Dear colleague,

A copper seed of thickness $h$ that dissolves to Cu(II) in aerated acid, at the rate set by the arrival of dissolved oxygen, has the lifetime $t_0$, and a cathodic current density $i_{\mathrm p}$ stops its net loss:
\begin{equation}
t_0=\frac{h\,\delta}{2V_{\mathrm m}Dc},\qquad
i_{\mathrm p}=\frac{4FDc}{\delta}.
\label{eq:result}
\end{equation}
Here $V_{\mathrm m}$ is the molar volume of the metal, $D$ the diffusion coefficient of oxygen, $c$ its concentration in the bath, $\delta$ the thickness of the diffusion layer and $F$ the Faraday constant. One lattice site for oxygen, halfway between bath and wafer, is enough to obtain both formulas.

\textbf{Premises and signs.} The seed is dense, flat and metallic, and it dissolves evenly. Oxygen is reduced to water, copper is oxidised to Cu(II), and no other electrode reaction takes place:
\begin{equation}
\mathrm{O_2+4H^++4e^-\to 2H_2O},\qquad
\mathrm{Cu\to Cu^{2+}+2e^-}.
\label{eq:half}
\end{equation}
Without an external current the electrons must balance, which takes two copper atoms for each oxygen molecule:
\begin{equation}
\mathrm{2Cu+O_2+4H^+\to 2Cu^{2+}+2H_2O}.
\label{eq:sum}
\end{equation}
I count the oxygen flux $J$ in moles per area and time, positive towards the wafer. The external current density $i$ is positive when it is cathodic, that is, when the circuit delivers electrons to the wafer. The bath concentration $c$ and the thickness $\delta$ stay fixed while the seed recedes.

\textbf{The one-site model.} Let oxygen have the concentration $c$ at the outer edge of the layer, $c_1$ at the middle site and $c_{\mathrm s}$ at the copper surface. The two steps have the length $a=\delta/2$. The surface consumes oxygen at the rate $kc_{\mathrm s}$, with a constant $k$. In the steady state the same flux crosses both steps and enters the reaction:
\begin{equation}
J=\frac{D}{a}(c-c_1)=\frac{D}{a}(c_1-c_{\mathrm s})=kc_{\mathrm s}.
\label{eq:steps}
\end{equation}
The three concentration differences are $Ja/D$, $Ja/D$ and $J/k$. They add up to $c$, so that
\begin{equation}
J=\frac{c}{2a/D+1/k}=\frac{Dc}{\delta}\,\frac{1}{1+D/(k\delta)}.
\label{eq:Jk}
\end{equation}
Transport limitation means $k\to\infty$. Then $c_{\mathrm s}=0$, $c_1=c/2$ and
\begin{equation}
J_0=\frac{Dc}{\delta}.
\label{eq:J0}
\end{equation}

\textbf{From oxygen to copper.} Let $r$ be the net rate of copper dissolution in moles per area and time. Oxygen takes up $4J$ moles of electrons, copper supplies $2r$ and the circuit supplies $i/F$:
\begin{equation}
4J=2r+\frac{i}{F}
\quad\Longrightarrow\quad
r=2J-\frac{i}{2F}.
\label{eq:balance}
\end{equation}
The seed holds $h/V_{\mathrm m}$ moles of copper per area. At $i=0$ and $J=J_0$ it is used up after $h/(2V_{\mathrm m}J_0)$, which is $t_0$ in Eq.~\eqref{eq:result}. Setting $r=0$ gives $i=4FJ_0$, which is $i_{\mathrm p}$. The factor 2 in the lifetime counts copper atoms per oxygen molecule, and the factor 4 in the current counts electrons per oxygen molecule.

For a smaller current, $0\le i<i_{\mathrm p}$, the seed still dissolves, with the lifetime
\begin{equation}
t(i)=\frac{t_0}{1-i/i_{\mathrm p}}.
\label{eq:partial}
\end{equation}
Half the protection current therefore doubles the lifetime. Above $i_{\mathrm p}$ the rate $r$ is negative and the seed grows, provided that the bath contains Cu(II) and that the surplus electrons reduce it to metal.

\textbf{Numbers for a model seed.} Take a seed of 20 nm. I assume a molar volume of 7 cm$^3$/mol, an oxygen diffusion coefficient of 2 × 10⁻⁹ m$^2$/s, an oxygen concentration of 0.25 mol/m$^3$ and a diffusion layer of 20 $\mu$m. The results below belong to this model and its assumed parameters. The oxygen flux is
\begin{equation}
J_0=\text{2.50 \times 10^{-5}}\ \mathrm{mol\,m^{-2}\,s^{-1}}.
\label{eq:Jnum}
\end{equation}
The unprotected seed lasts 57.1 s, and the protection current density is 0.965 mA/cm$^2$. If you apply 0.5 mA/cm$^2$, Eq.~\eqref{eq:partial} gives a lifetime of 119 s.

The lifetime rises ever more steeply with the applied current density, most of all for the thickest diffusion layer, whose $i_{\mathrm p}$ of 0.965 mA/cm$^2$ lies just beyond the plotted range. The curves show Eq.~\eqref{eq:partial} for layers of 10, 15 and 20 $\mu$m, with $h$, $V_{\mathrm m}$, $D$ and $c$ held at the values above. A thinner layer shortens the lifetime at every current density shown.

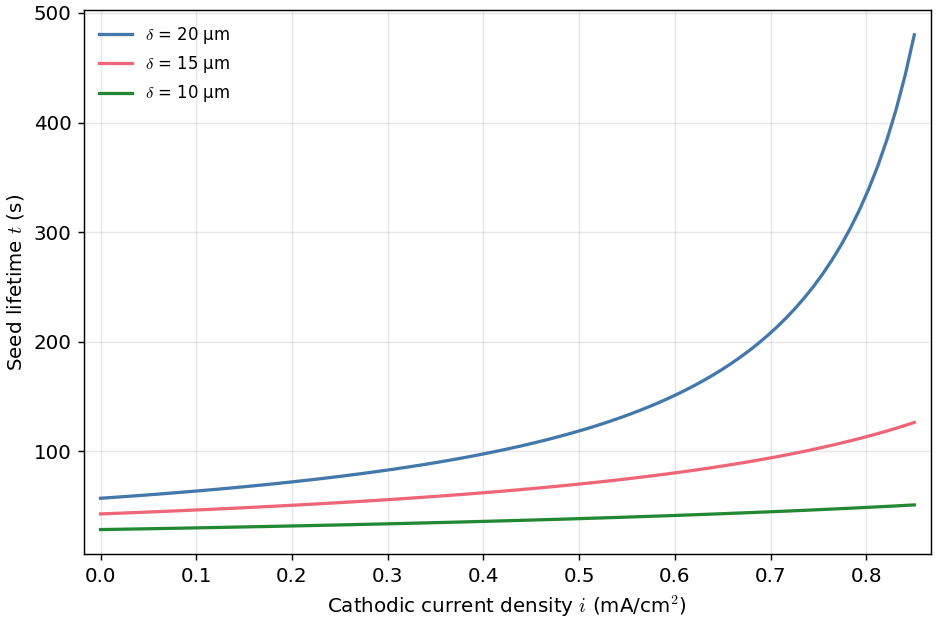

A finite surface rate slows the loss. With an assumed $k$ of 10⁻³ m/s, Eq.~\eqref{eq:Jk} lengthens the unprotected lifetime by 10 \%, to 62.9 s. If $k$ has the same value at the protected potential, the current density needed there falls to 0.877 mA/cm$^2$. For every positive $k$ the flux in Eq.~\eqref{eq:Jk} lies below $J_0$. Within these premises $t_0$ is thus a lower bound on the steady-state lifetime, and $i_{\mathrm p}$ is an upper bound on the steady protection current.

\textbf{Comparison with the general layer.} Now divide the layer into $N$ steps of length $a=\delta/N$, with $c_0=0$ at the surface and $c_N=c$ at the outer edge. In the steady state each step carries the same flux, and the sum over all steps gives
\begin{equation}
\frac{Ja}{D}N=\sum_{j=1}^{N}(c_j-c_{j-1})=c
\quad\Longrightarrow\quad
J=\frac{Dc}{\delta}.
\label{eq:chain}
\end{equation}
The number of steps has dropped out. The single site, $N=2$, gives the same steady flux as the continuous layer, $N\to\infty$, and Eq.~\eqref{eq:result} follows from either.

The start-up does depend on $N$. Suppose that at first contact every interior site still has the bath concentration $c$, while the surface is held at zero and stores no oxygen. Each interior site represents a slab of thickness $a$, so that
\begin{equation}
a\frac{dc_j}{dt}=\frac{D}{a}\,(c_{j+1}-2c_j+c_{j-1}),
\qquad j=1,\dots,N-1.
\label{eq:site}
\end{equation}
For $N=2$ the solution is
\begin{equation}
c_1(t)=\frac{c}{2}\left(1+e^{-8Dt/\delta^2}\right).
\label{eq:c1}
\end{equation}
The flux into the surface is $Dc_1/a$. Its integral over time, with two copper atoms per oxygen molecule, fixes the unprotected lifetime $t$ of the one-site model:
\begin{equation}
\frac{h}{2V_{\mathrm m}}=J_0t+\frac{c\delta}{8}\left(1-e^{-8Dt/\delta^2}\right).
\label{eq:life}
\end{equation}
Once the exponential has decayed, the lifetime is $t_0-\delta^2/(8D)$. For the model seed this shortens it by 25 ms.

For general $N$, weight each site by $w_j=1-j/N$ and add up Eq.~\eqref{eq:site}. Since $w_j$ is linear in $j$, the interior terms cancel and the two ends remain:
\begin{equation}
\frac{d}{dt}\,a\sum_{j=1}^{N-1}w_jc_j=J_0-J_{\mathrm s}(t),
\qquad J_{\mathrm s}=\frac{Dc_1}{a}.
\label{eq:weight}
\end{equation}
The concentrations start at $c$ and end at $cj/N$, so each falls by $cw_j$. Integration over time gives the extra oxygen $Q$ that reaches the surface, in moles per area:
\begin{equation}
Q=\int_0^\infty (J_{\mathrm s}-J_0)\,dt
=ac\sum_{j=1}^{N-1}w_j^2
=c\delta\,\frac{(N-1)(2N-1)}{6N^2}.
\label{eq:Q}
\end{equation}
This is $c\delta/8$ for the single site and tends to $c\delta/3$ for the continuous layer. The continuous layer therefore shortens the lifetime by $\delta^2/(3D)$, again after the transient has decayed. The comparison for the model seed is:

\begin{center}
\begin{tabular}{lcc}
 & one site & continuous layer\\
\hline
steady lifetime $t_0$ (s) & 57.1 & 57.1\\
protection current (mA/cm$^2$) & 0.965 & 0.965\\
start-up shift of lifetime (ms) & 25 & 66.7\\
extra copper loss (nm) & 0.00875 & 0.0233
\end{tabular}
\end{center}

The last line is $2V_{\mathrm m}Q$. It also tells you what happens if you apply the constant current density $i_{\mathrm p}$ from first contact. The steady loss is then zero, but the oxygen stored in the layer still removes this thickness once.

\textbf{Changing the rotation speed.} On a rotating wafer, define $\delta$ through the steady limiting flux, $\delta=Dc/J_0$. For laminar flow at a smooth disc, with edge effects left out and a Schmidt number much larger than one, the Levich law gives $J_0\propto\omega^{1/2}$ at angular speed $\omega$. Hence
\begin{equation}
\delta\propto\omega^{-1/2},\qquad
t_0\propto\omega^{-1/2},\qquad
i_{\mathrm p}\propto\omega^{1/2}.
\label{eq:levich}
\end{equation}
Let the assumed layer thickness belong to a reference speed $\omega_0$. The model then gives:

\begin{center}
\begin{tabular}{cccc}
$\omega/\omega_0$ & $\delta$ ($\mu$m) & $t_0$ (s) & $i_{\mathrm p}$ (mA/cm$^2$)\\
\hline
$1/4$ & 40 & 114 & 0.482\\
$1$ & 20 & 57.1 & 0.965\\
$4$ & 10 & 28.6 & 1.93
\end{tabular}
\end{center}

\textbf{A check for your data.} Multiply the two formulas in Eq.~\eqref{eq:result}:
\begin{equation}
i_{\mathrm p}t_0=\frac{2Fh}{V_{\mathrm m}}.
\label{eq:charge}
\end{equation}
Oxygen concentration, diffusion coefficient and layer thickness have cancelled. What remains is the charge per area that turns the whole seed into Cu(II), here 551 C/m$^2$. If you measure the steady protection current and the unprotected lifetime at several rotation speeds, the premises above require their product to stay constant, apart from the start-up shift. Plotted against $h$, the product has the slope $2F/V_{\mathrm m}$, which tests the two electrons per copper atom without a value for the oxygen content of the bath.